MEAN ACCESS DELAY CAUSED BY PERIODIC REFRESH

Notation and premises

T = tREFI, time from the start of one refresh to the start of the next.
B = tRFC, time for which one refresh blocks the whole rank; 0 < B < T.
ρ = B/T, refresh overhead: the fraction of time in which the rank is blocked.
φ = phase of a request: its arrival time counted from the latest start of a period.
W = refresh delay: the time from the arrival of a request until the rank is open.
⟨…⟩ = mean over all requests, with W = 0 for those that find the rank open.

Premises for all problems:
(i) The refresh schedule is fixed; requests do not shift it.
(ii) A request that finds the rank open starts at once. A request that finds it blocked starts when the blocked window ends.
(iii) Requests do not delay one another. Row activation, column access and data transfer are not part of W.

PROBLEM 1. Delay at a known phase

One refresh starts at φ = 0 in each period T.
(a) Write W as a function of φ.
(b) Find the area under W(φ) over one period.
(c) Take B = 350 ns and a request that arrives 100 ns after the start of a refresh. How long does it wait?

Solution

(a) The window ends at φ = B. By premise (ii):
  W(φ) = B − φ for 0 ≤ φ < B,
  W(φ) = 0 for B ≤ φ < T.
The delay jumps to B when the refresh starts, then falls with slope −1.

(b) The graph is a right triangle with both legs equal to B:
  ∫₀ᵀ W dφ = B²/2.
One factor B comes from the width of the window, the other from the height of the delay.

(c) W = B − φ = 250 ns.

PROBLEM 2. Phase of a sparse random request

The previous request came at phase θ. The gap G to the next one is exponentially distributed with rate λ, so its density is λ exp(−λG). The refresh pattern has period P.
(a) Find the probability density f(φ) of the next request's phase.
(b) Show that |P f − 1| < λP for every θ and φ.
(c) What does "sparse" mean for the phase?

Solution

(a) Let d be the phase distance from θ forward to φ, with 0 ≤ d < P. The request lands at φ if G = d, d + P, d + 2P, and so on. Add the densities; the series is geometric:
  f = Σₖ λ exp[−λ(d + kP)] = λ exp(−λd) / [1 − exp(−λP)], k = 0, 1, 2, …

(b) Put x = λP. Since exp(−λd) lies between exp(−x) and 1,
  x/(eˣ − 1) ≤ P f ≤ x/(1 − e⁻ˣ).
Call the two bounds a and b. Multiply numerator and denominator of b by eˣ:
  b − a = (x eˣ − x)/(eˣ − 1) = x.
For x > 0 one has eˣ − 1 > x and 1 − e⁻ˣ < x, hence a < 1 < b. Then
  b = a + x < 1 + x and a = b − x > 1 − x.
So P f lies between 1 − x and 1 + x, which is the claim.

(c) Sparse means λP ≪ 1: the mean gap 1/λ is much longer than the refresh period. In the limit λP → 0 the density becomes f = 1/P, whatever the phase of the previous request was. The phase is then uniform.

PROBLEM 3. Mean delay with one refresh per period

(a) Find ⟨W⟩ for a uniform phase.
(b) Write it as a probability times a conditional mean.
(c) Bound the relative error made by taking the phase as uniform when λT is finite.
(d) Check the limit on the case θ = 0, in which the previous request came just as a refresh started.

Solution

(a) With f = 1/T and the area from Problem 1:
  ⟨W⟩ = (1/T) ∫₀ᴮ (B − φ) dφ = B²/(2T).

(b) A request is blocked with probability B/T = ρ. Given that it is blocked, its phase is uniform on the window, and its mean wait is B/2. The product is
  ⟨W⟩ = ρ · B/2 = B²/(2T).
The mean over all requests and the mean over blocked requests thus differ by the factor ρ.

(c) Write f = (1 + ε)/T, where |ε| < λT by Problem 2. Since W ≥ 0, the weighted mean of ε has magnitude below λT too. The true mean therefore differs from B²/(2T) by a relative amount smaller than λT.

(d) For θ = 0 the distance d equals φ, and
  ⟨W⟩ = ∫₀ᴮ (B − φ) λ exp(−λφ) dφ / [1 − exp(−λT)]
    = {B − [1 − exp(−λB)]/λ} / [1 − exp(−λT)].
For small λ the numerator tends to λB²/2 and the denominator to λT. The ratio tends to B²/(2T), as in (a).

PROBLEM 4. Distribution of the delay

The phase is uniform.
(a) Find the probability that W exceeds w, for 0 ≤ w < B.
(b) Recover ⟨W⟩ from it.
(c) Find the standard deviation σ of W, and the condition under which σ exceeds ⟨W⟩.

Solution

(a) W > w requires φ < B − w. Hence
  Pr(W > w) = (B − w)/T.
At w = 0 this is ρ. The remaining probability 1 − ρ belongs to W = 0.

(b) For a non-negative quantity the mean is the integral of this tail probability:
  ⟨W⟩ = ∫₀ᴮ (B − w)/T dw = B²/(2T).

(c) The second moment is
  ⟨W²⟩ = (1/T) ∫₀ᴮ (B − φ)² dφ = B³/(3T).
Therefore
  σ² = B³/(3T) − B⁴/(4T²).
The condition σ² > ⟨W⟩² reads B³/(3T) > B⁴/(2T²), that is ρ < 2/3. Below this overhead the spread of the delay is larger than its mean.

PROBLEM 5. Several blocked windows in one period

A pattern of period P contains n blocked windows of lengths B₁, …, Bₙ, separated by open gaps. The phase is uniform on P.
(a) Find ⟨W⟩.
(b) The gaps between the windows are now closed, so that one window of length B₁ + … + Bₙ remains in each period. By how much does ⟨W⟩ change?
(c) Explain the change for two windows.

Solution

(a) Each window contributes its own triangle of area Bᵢ²/2:
  ⟨W⟩ = Σᵢ Bᵢ²/(2P).
The positions of the windows do not enter, as long as open gaps separate them.

(b) The merged window gives (Σᵢ Bᵢ)²/(2P). Expand the square and subtract (a):
  Δ⟨W⟩ = Σ BᵢBⱼ/P, summed over all pairs i < j.
Every term is positive, so merging raises the mean. The blocked time per period, Σᵢ Bᵢ, stays the same, and so does the overhead.

(c) Put window 2 directly behind window 1. A request that arrives in window 1 must now wait through window 2 as well, which adds B₂. Such a request has probability B₁/P. The mean rises by B₁B₂/P. Requests that arrive in window 2 wait as before.

PROBLEM 6. Grouping m postponed refreshes

The controller postpones m − 1 refreshes and issues them together with the m-th, back to back. The rank stays blocked until the whole group is done. The groups repeat with period mT.
(a) Find the overhead.
(b) Find the mean delay ⟨W⟩ₘ.
(c) Confirm it by counting pairs as in Problem 5.
(d) What happens to the distribution of W?
(e) The m refreshes are still issued once per mT, but with open gaps between them in which waiting requests start. Find the mean delay.

Solution

(a) The blocked time is mB in each period mT:
  ρₘ = mB/(mT) = B/T = ρ.
The overhead does not depend on m.

(b) Replace B by mB and T by mT in Problem 3:
  ⟨W⟩ₘ = (mB)²/(2mT) = m B²/(2T).
The window length enters squared, the period once; one factor m survives. In the form of Problem 3(b), the chance of being blocked stays at ρ, while the mean wait of a blocked request grows from B/2 to mB/2.

(c) For m separate windows in the period mT, Problem 5(a) gives mB²/(2mT) = B²/(2T). Merging them adds B²/(mT) for each of the m(m − 1)/2 pairs:
  Δ⟨W⟩ = (m − 1) B²/(2T).
The sum is m B²/(2T), as in (b).

(d) Window and period are both stretched by m, and so is every delay. From Problem 4(a),
  Pr(W > w) = (mB − w)/(mT) for 0 ≤ w < mB.
The mean and σ are both multiplied by m. The longest delay grows from B to mB.

(e) The windows are separate again, so the first step of (c) applies: ⟨W⟩ = B²/(2T). The factor m in (b) comes from the closed gaps between the refreshes, not from the postponement itself.

PROBLEM 7. An 8 Gbit DDR4 device

Given: tRFC = 350 ns, tREFI = 7800 ns. Premises (i) to (iii) hold.
(a) Find the overhead, the mean delay and its standard deviation for single refreshes.
(b) Find the mean delay, the mean wait of a blocked request and the longest wait for groups of m = 1, 2, 4 and 8.
(c) What fraction of requests waits longer than one tRFC if m = 8?
(d) Assume a request rate λ of 1000 per second. Is the traffic sparse enough for m = 8?
(e) The mean refresh delay may not exceed 40 ns. Find the largest m.

Solution

(a) Overhead: ρ = tRFC/tREFI = 4.49 %.
Mean delay: ⟨W⟩ = tRFC²/(2 tREFI) = 7.85 ns.
Standard deviation from Problem 4(c): σ = 42.1 ns.
Here ρ < 2/3, so σ exceeds the mean. Most requests wait not at all; a blocked one waits 175 ns on average.

(b) By Problem 6 each delay is proportional to m:

m = 1: mean over all requests 7.85 ns; mean if blocked 175 ns; longest 350 ns.
m = 2: mean over all requests 15.7 ns; mean if blocked 350 ns; longest 700 ns.
m = 4: mean over all requests 31.4 ns; mean if blocked 700 ns; longest 1400 ns.
m = 8: mean over all requests 62.8 ns; mean if blocked 1400 ns; longest 2800 ns.

The overhead is 4.49 % in all four cases.

(c) Put w = B in Problem 6(d):
  Pr(W > B) = (m − 1)B/(mT) = 3.93 % for m = 8.
For m = 1 the same expression is zero.

(d) The period is now 8 tREFI, and λ · 8 tREFI = 6.24 %. By Problem 3(c), with T replaced by this period, the mean differs from 62.8 ns by less than this fraction, whatever the phase of the previous request. For a previous request at the start of a group, the closed form of Problem 3(d) gives 64.7 ns, which lies inside the bound.
Premise (iii) can be tested too. Two successive requests can share a blocked window if their gap is shorter than 8 tRFC. The probability of such a gap is 1 − exp(−8λ tRFC) = 0.280 %. At the assumed rate the traffic is sparse in both respects.

(e) The condition m tRFC²/(2 tREFI) ≤ 40 ns gives
  m ≤ 5.09.
The largest whole number is m = 5, with a mean delay of 39.3 ns. One more refresh in the group would raise it to 47.1 ns, above the limit.

The mean delay ⟨W⟩ₘ is plotted against tRFC for groups of m = 1, 2, 4 and 8, with tREFI fixed at 7800 ns. Each curve rises as the square of tRFC, and doubling m doubles its height. At the device's tRFC of 350 ns, the curve for m = 4 lies below the limit of 40 ns and the curve for m = 8 above it.

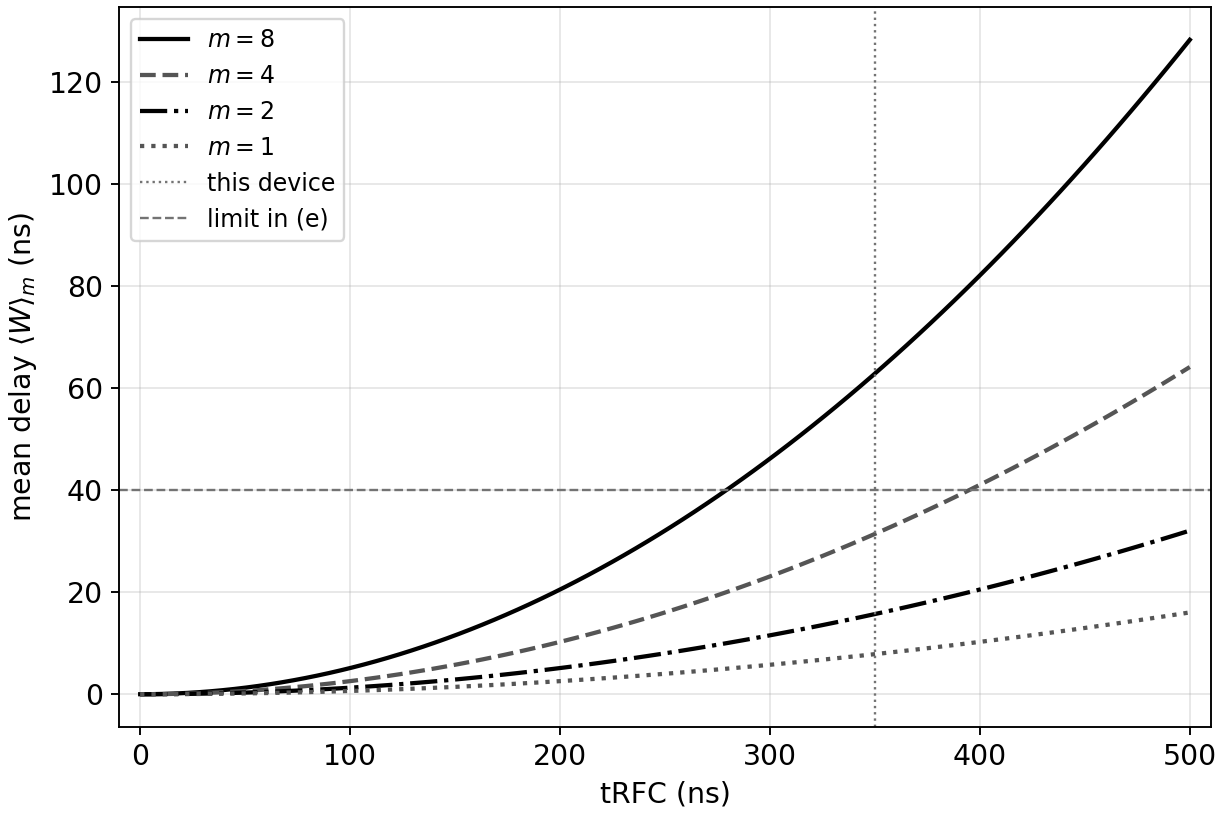

Result: ⟨W⟩ₘ = m tRFC²/(2 tREFI), at the constant overhead tRFC/tREFI.